# Energy crossover between current-mode logic and static CMOS

A current-mode gate draws its supply current throughout the clock cycle. A static CMOS gate draws charge when its output rises. This page compares the two energies for one gate in a path of $N$ stages and derives the crossover

$$
N\ln 2\;\Delta V < a\,V_{DD}.
$$

Here $\Delta V=IR$ is the product of tail current and load resistance in the current-mode gate, $V_{DD}$ is the supply voltage, and $a$ is the mean number of rising output transitions of the CMOS gate per cycle. Current mode uses less energy at its clock limit exactly when the inequality holds. A second condition, that a current-mode chain must preserve its logic levels, then limits how small $\Delta V$ can be.

## Premises and conventions

**Common to both families**

1. The path has $N$ gates in series, and both versions use the same supply $V_{DD}$.
2. Each CMOS output carries a constant capacitance $C$ to ground. Each of the two complementary outputs of a current-mode gate carries the same $C$ to ground.
3. Energy means energy delivered by the supply, per gate and per clock cycle of length $T$. Clocked storage elements at the ends of the path are left out of both the delay and the energy.

**Static CMOS**

4. Every output transition runs from rail to rail and is completed within the cycle. Leakage is zero, and the pull-up and pull-down networks never conduct together.
5. The activity $a$ counts rising transitions. Falling transitions are not included in it.

**Current-mode logic**

6. A constant tail current $I$ is divided between two branches, A and B. Each branch is connected to $V_{DD}$ through a load resistor $R$. The tail current is never switched off.
7. In a logic state one branch carries $(I+J)/2$ and the other $(I-J)/2$, with $0<J\le I$. Complete steering is the case $J=I$. The branch currents depend on the gate's inputs and not on its output voltages.
8. For timing, each input waveform is replaced by a step between the two logic levels, placed at the instant when the driving gate's two outputs cross. The branch currents therefore swap at that instant, and the path delay is the sum of the $N$ stage delays.

## Step 1: energy of the CMOS gate

Let the output voltage $v(t)$ rise from $0$ to $V_{DD}$. By premise 4 the supply current flows entirely into the load, so it equals $C\,dv/dt$. The supply delivers

$$
E_{\text{rise}}=\int V_{DD}\,C\,\frac{dv}{dt}\,dt
= C V_{DD}\int_0^{V_{DD}}dv = C V_{DD}^2 .
$$

The shape of $v(t)$ has dropped out. During a falling transition the pull-up network is off and the supply delivers nothing. With $a$ rising transitions per cycle on average,

$$
E_{\text{CMOS}} = a\,C V_{DD}^2 .
$$

This energy does not depend on $T$, provided the transitions are completed in the cycle.

The activity has a ceiling if the output changes at most once per cycle. Rising and falling transitions alternate, so $M$ cycles contain at most $(M+1)/2$ rising ones. Dividing by $M$ and letting $M$ grow gives $a\le 1/2$.

## Step 2: supply current of the current-mode gate

Let $v_A$ and $v_B$ be the output voltages, and $i_A$ and $i_B$ the branch currents drawn from the output nodes, with $i_A+i_B=I$. Current balance at the two nodes reads

$$
C\frac{dv_A}{dt}=\frac{V_{DD}-v_A}{R}-i_A,\qquad
C\frac{dv_B}{dt}=\frac{V_{DD}-v_B}{R}-i_B .
$$

Add the equations and write $s=v_A+v_B$:

$$
C\frac{ds}{dt}=\frac{2V_{DD}-s}{R}-I .
$$

The way the current is divided has cancelled. The steady value is $s=2V_{DD}-IR$. A gate that starts in a settled logic state has this value, and since the right-hand side is then zero, $s$ keeps it through every later swap of the branch currents.

The supply feeds both resistors, so its current is

$$
\frac{V_{DD}-v_A}{R}+\frac{V_{DD}-v_B}{R}=\frac{2V_{DD}-s}{R}=I .
$$

The supply current equals $I$ during transitions as well as between them. The energy per cycle is therefore independent of the data:

$$
E_{\text{CML}} = I\,V_{DD}\,T .
$$

## Step 3: delay of the current-mode gate

Subtract the two node equations and write $w=v_A-v_B$:

$$
RC\frac{dw}{dt}=-w+R\,(i_B-i_A).
$$

Before the swap, branch A carries the larger current, so $i_B-i_A=-J$ and the settled value is $w=-D$ with $D=RJ$. At $t=0$ the currents swap and $i_B-i_A=+J$. The solution that starts from $-D$ is

$$
w(t)=D\left(1-2e^{-t/RC}\right).
$$

The outputs cross when $w=0$, that is, when $e^{-t/RC}=1/2$. The stage delay is

$$
t_d = RC\ln 2 .
$$

It does not depend on $J$, so incomplete steering leaves it unchanged. The opposite transition has the same delay because the two branches are identical.

The settled start is also the slowest case. Since $w$ relaxes towards $+D$ or $-D$, it stays between these values. If the gate starts from $w=-pD$ with $0\le p\le 1$, then $w=D\left[1-(1+p)e^{-t/RC}\right]$, and the crossing comes at $RC\ln(1+p)\le RC\ln 2$. A clock that must serve gates which have held their state for many cycles has to allow the full $RC\ln 2$ per stage.

Each single output moves between $V_{DD}-R(I+J)/2$ and $V_{DD}-R(I-J)/2$, so its swing is $RJ=D$. With complete steering this equals $IR=\Delta V$. In general $D\le\Delta V$.

## Step 4: energy at the clock limit

The path needs the time $N t_d$, so the shortest cycle is

$$
T_{\min}=N\,RC\ln 2 .
$$

Insert this into the energy of step 2 and use $IR=\Delta V$:

$$
E_{\text{CML,lim}} = I V_{DD}\,N RC\ln 2 = N\ln 2\;C\,\Delta V\,V_{DD}.
$$

The factor $N$ comes from waiting. During its own delay $t_d$ the gate draws the energy $\ln 2\;C\,\Delta V\,V_{DD}$. It draws the same amount during each of the other $N-1$ stage delays, while other gates of the path are switching.

The tail current has dropped out, which means that the clock period can be chosen first. For a required period $T$ and a chosen $\Delta V$, the gate runs at its limit if

$$
I=\frac{N\ln 2\;C\,\Delta V}{T},\qquad R=\frac{\Delta V}{I}.
$$

A faster clock then needs more current for a shorter time, with the same energy per cycle.

## Step 5: the crossover

Divide the energy of step 4 by that of step 1:

$$
\rho=\frac{E_{\text{CML,lim}}}{E_{\text{CMOS}}}
=\frac{N\ln 2\;\Delta V}{a\,V_{DD}} .
$$

Current mode uses less energy exactly when $\rho<1$, which is the inequality at the top of the page. The load $C$ has cancelled. If $a$ is the same for every gate, or is taken as the mean over the gates of the path, both energies of the whole path are $N$ times the values per gate, and the ratio for the whole path is the same.

The boundary $\rho=1$ can be read in three ways, each with the other quantities held fixed:

| Quantity | Value at the crossover | Current mode wins |
|---|---|---|
| $\Delta V$ | $\Delta V_\times=aV_{DD}/(N\ln 2)$ | below it |
| Activity | $a_\times=N\ln 2\;\Delta V/V_{DD}$ | above it |
| Path length | $N_\times=aV_{DD}/(\ln 2\;\Delta V)$ | below it |

Now let the current-mode path run slower than its limit, with $T=\kappa T_{\min}$ and $\kappa\ge 1$, while $I$ and $R$ stay fixed. Its energy grows to $\kappa E_{\text{CML,lim}}$, whereas the CMOS energy stays the same. The condition becomes $\kappa N\ln 2\;\Delta V<aV_{DD}$, which is at least as strict. Hence $\rho<1$ is necessary at every permitted clock period, and it is sufficient at the limit.

## Step 6: how small can the swing be?

The crossover invites a reduction of $\Delta V$. To find a lower bound, one more premise is needed about the switch that steers the current.

9. The path signal drives a pair of identical transistors with a common source node. Each is saturated and in weak inversion, so its current is proportional to $\exp[(v_G-v_S)/(n\phi_T)]$, where $v_G$ and $v_S$ are the gate and source voltages. Here $\phi_T=k_BT_{\text{abs}}/q$ is the thermal voltage at absolute temperature $T_{\text{abs}}$, $q$ is the elementary charge, and $n\ge 1$ is the slope factor. Any other inputs of the gate leave the full tail current to this pair.

For a differential input $u>0$ the ratio of the larger to the smaller current is $e^{u/n\phi_T}$. Together with the fixed sum $I$ this gives

$$
J = I\,\frac{e^{u/n\phi_T}-1}{e^{u/n\phi_T}+1}
= I\tanh\frac{u}{2n\phi_T}.
$$

In a chain of identical gates that preserves its levels, each gate receives the differential level $D$ and produces the same level $D=RJ$. Therefore

$$
D=\Delta V\tanh\frac{D}{2n\phi_T}.
$$

For positive arguments $\tanh y<y$. A solution $D>0$ thus requires $D<\Delta V\,D/(2n\phi_T)$, or

$$
\Delta V>2n\phi_T .
$$

The condition is also sufficient. When it holds, the right-hand side of the level equation starts from $D=0$ with a slope $\Delta V/(2n\phi_T)$ greater than 1, so it lies above $D$ for small $D$. At $D=\Delta V$ it lies below $D$, because $\tanh y<1$. By continuity the two sides meet in between.

A current-mode path that both preserves its levels and wins on energy must satisfy

$$
2n\phi_T<\Delta V<\frac{aV_{DD}}{N\ln 2}.
$$

This window is open exactly when

$$
V_{DD}>\frac{2N\ln 2\;n\phi_T}{a}.
$$

If the supply is lower than this, no choice of $\Delta V$, tail current or load resistance lets current mode win under the stated premises.

## Numerical illustration: a processor path

Take a path of 20 stages with activity 0.1, read as rising transitions per gate and cycle. The other parameters belong to a model system and are assumed: a supply of 0.8 V, $\Delta V$ of 0.2 V, a load of 2 fF per output, a clock period of 500 ps, a temperature of 300 K and a slope factor of 1.3. The CMOS path is taken to settle within the same period.

**Bias.** Step 4 gives a tail current of 11.1 µA and a load resistance of 18.0 kΩ. With these values the current-mode path runs exactly at its clock limit.

**Energies.** Per gate and cycle,

| Quantity | Value |
|---|---|
| $E_{\text{CMOS}}=aCV_{DD}^2$ | 0.128 fJ |
| $E_{\text{CML,lim}}=N\ln 2\;C\,\Delta V\,V_{DD}$ | 4.44 fJ |
| Ratio $\rho$ | 34.7 |

The ratio is above 1, so static CMOS uses less energy.

**Activity.** The crossover activity is $a_\times=$ 3.47. This exceeds the ceiling of $1/2$ from step 1. With the assumed $\Delta V$, current mode therefore loses at every activity that a CMOS output changing at most once per cycle can have.

**Path length.** At the given activity the crossover length is $N_\times=$ 0.577 stages. It is below 1, so shortening the path cannot reverse the result while $\Delta V$ stays at its assumed value.

**Swing.** At the given activity and path length, current mode would need $\Delta V$ below 5.77 mV. The level condition requires more than 67.2 mV, so the window of step 6 is closed. To open it at the same temperature and slope factor, the common supply would have to exceed 9.32 V.

How short must the path be for some $\Delta V$ to satisfy both conditions? The plot shows the crossover $\Delta V_\times$ against path length, for the given activity of 0.1 and for the ceiling of $1/2$, with the supply held at 0.8 V, the temperature at 300 K and the slope factor at 1.3; the window lies below the sloping line and above the horizontal level bound. It closes at $N=$ 1.72 for the given activity and at $N=$ 8.59 for the ceiling, so at 20 stages it is closed for both.

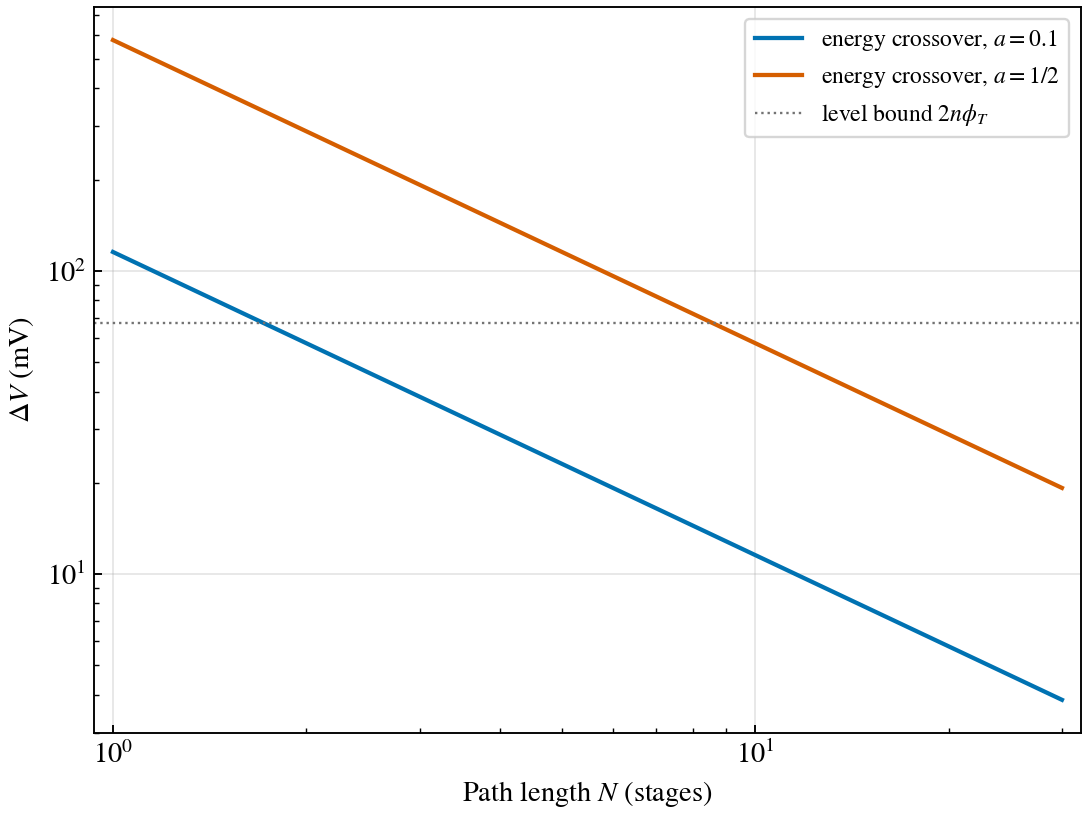

**Levels.** The assumed $\Delta V$ does satisfy the level condition. The level equation gives $D/\Delta V=$ 0.995, so each output swings by 199 mV.

In this model the 20-stage path with activity 0.1 belongs on the CMOS side of the crossover, and no reduction of the current-mode swing that preserves the logic levels can move it to the other side.